# Falling conductivity: steady heating and short pulses

A model semiconductor power transistor sits on a heat sink at $T_0=$ 300 K. Its conductivity is $k(T)=k_0T_0/T$ and its heat capacity per volume, $c$, is constant.

## The steady law

Let a source of fixed power density $q$ heat the body. The sink face stays at $T_0$ and the other faces are insulated. Define

$$\theta=\int_{T_0}^{T}\frac{k(T')}{k_0}\,dT'=T_0\ln\frac{T}{T_0}.$$

Then $k\nabla T=k_0\nabla\theta$, and the steady heat equation becomes $k_0\nabla^2\theta=-q$, with $\theta=0$ at the sink and no normal gradient at the insulated faces. The rise $\Delta T_0$ calculated with constant $k_0$ solves the same problem, so $\theta=\Delta T_0$ and

$$T=T_0\,e^{\Delta T_0/T_0}\qquad\text{(steady)}.$$

**Predict:** does this law survive if the power comes as a short pulse?

## The pulse

The heater covers the face $x=0$. The body is modelled as infinitely deep, with the sink temperature $T_0$ at great depth. With $D_0=k_0/c$, $\ell=\sqrt{D_0\tau}$ and $y(t)=y_1e^{t/\tau}$, where $0<y_1<1$, the heater supplies the flux

$$F(t)=\frac{k_0T_0}{\ell}\,\frac{y}{1-y},\qquad t\le 0,$$

and the pulse ends at $t=0$. The body is at $T_0$ for $t\to-\infty$.

Take $y_1=$ 0.5 and $\tau=$ 1000 ns, with assumed values $k_0=$ 50 W/(m K) and $c=$ 2 × 10⁶ J/(m³ K). Then $\ell=$ 5000 nm, and the final flux is 3.00 × 10⁹ W/m².

## Wrong attempt

**This attempt is wrong. Look for the line that fails.**

1. Expand the flux: $y/(1-y)=\sum_{n\ge1}y^n$. Each term grows as $e^{nt/\tau}$.
2. With constant $k_0$, such a term gives a rise that decays as $e^{-\sqrt n\,x/\ell}$. Matching the flux at $x=0$ gives
$$\Delta T_0(x,t)=T_0\sum_{n\ge1}\frac{y^n}{\sqrt n}\,e^{-\sqrt n\,x/\ell}.$$
3. The transformed temperature $\theta$ obeys the constant-conductivity heat equation, so $\theta=\Delta T_0$.
4. Hence $T=T_0e^{\Delta T_0/T_0}$, and the surface ends the pulse at 672 K.

## The symptom

**Predict:** how much heat should the body have gained when the pulse ends?

It should have gained what the heater supplied. Since $dt=\tau\,dy/y$, the heat supplied per area is

$$\int_{-\infty}^{0}F\,dt=-cT_0\ell\ln(1-y_1),$$

which is 2080 J/m². The constant-$k_0$ profile in step 2 stores this same amount, because its integral over depth is $T_0\ell\sum y_1^n/n$.

Step 4 replaces the rise $\Delta T_0$ by $T_0(e^{\Delta T_0/T_0}-1)$, which is larger wherever $\Delta T_0>0$. The wrong profile therefore stores 2570 J/m², or 1.24 times the heat supplied. Energy is not conserved.

## The faulty line

Step 3 fails. **Predict:** what happens to $\partial T/\partial t$ when $T$ is written in terms of $\theta$?

Since $T=T_0e^{\theta/T_0}$,

$$\frac{\partial T}{\partial t}=e^{\theta/T_0}\frac{\partial\theta}{\partial t},
\qquad\text{so}\qquad
e^{\theta/T_0}\frac{\partial\theta}{\partial t}=D_0\frac{\partial^2\theta}{\partial x^2}.$$

The transformation makes the conduction term linear, but the diffusivity $k/c=D_0T_0/T$ still varies. In the steady state the time derivative is zero, so the factor $e^{\theta/T_0}$ drops out.

## The mended derivation

Look for a solution that depends on $z=y(t)\,e^{-x/\ell}$ alone. With primes for $d/dz$ and $D_0/\ell^2=1/\tau$, the heat equation becomes

$$zT'=z\,(z\theta')'.$$

**Predict:** what does one integration give?

Deep in the body $z\to0$, $T\to T_0$ and the flux, which is proportional to $z\theta'$, vanishes. Therefore

$$T-T_0=z\theta'=\frac{T_0\,z\,T'}{T}.$$

Separating the variables and integrating gives $1-T_0/T=Cz$. The flux at the surface is $(k_0/\ell)(T-T_0)$, and equating it to $F(t)$ gives $C=1$. Thus

$$T(x,t)=\frac{T_0}{1-y(t)\,e^{-x/\ell}}.$$

At the end of the pulse its stored heat is $cT_0\ell\int_0^{y_1}dz/(1-z)=-cT_0\ell\ln(1-y_1)$, equal to the heat supplied.

## The size of the error

At the surface when the pulse ends:

| Calculation | Temperature (K) |
|---|---|
| Constant $k_0$ | 542 |
| Mended | 600 |
| Wrong exponential | 672 |

The wrong attempt is too hot by 71.8 K, which is 23.9 % of the true rise.

The order of the three rows holds for every $0<y_1<1$. The constant-$k_0$ value of $T/T_0$ is $1+\sum y_1^n/\sqrt n$, and the mended value is $1+\sum y_1^n$, which is larger. The mended value also equals $\exp(\sum y_1^n/n)$, whereas the wrong one is $\exp(\sum y_1^n/\sqrt n)$, whose exponent is larger. For this pulse, the constant-$k_0$ result is too low and its exponential is too high.

The constant-$k_0$ curve starts below the mended one at the surface but crosses it inside the body, as it must if both store the same heat. Plotted is the temperature against depth, in units of $\ell$, when the pulse ends, with $y_1=$ 0.5 and $T_0=$ 300 K. The wrong exponential lies above both, and the area between it and the mended curve is the heat that was never supplied, divided by $c\ell$.

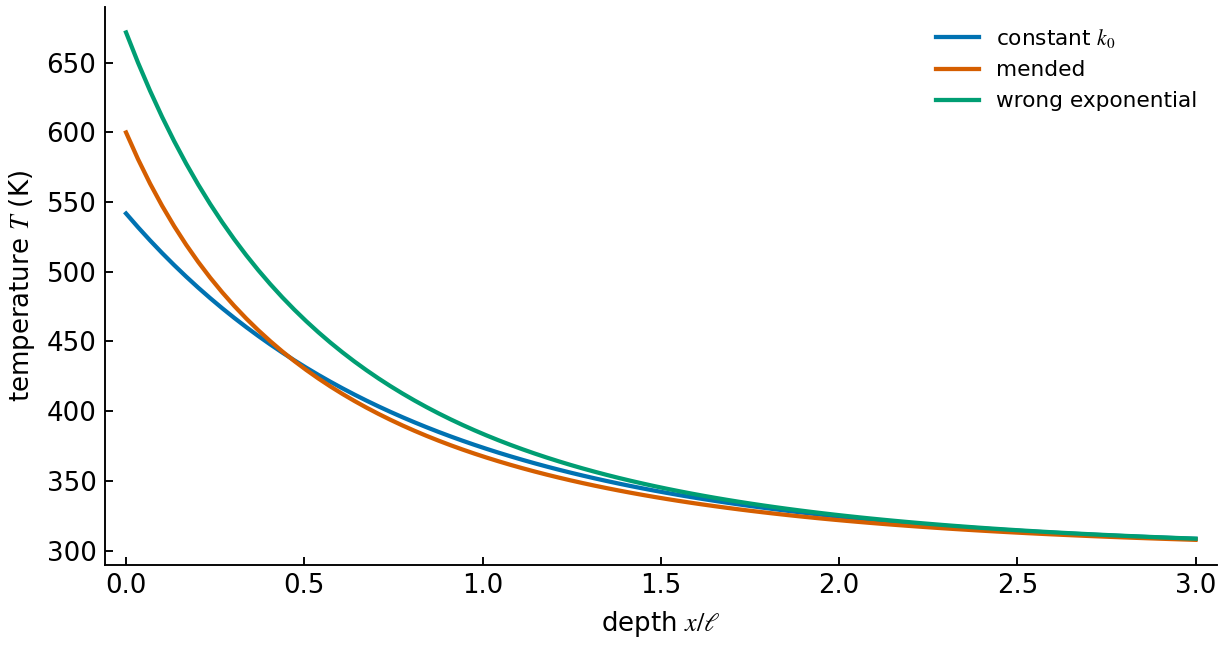

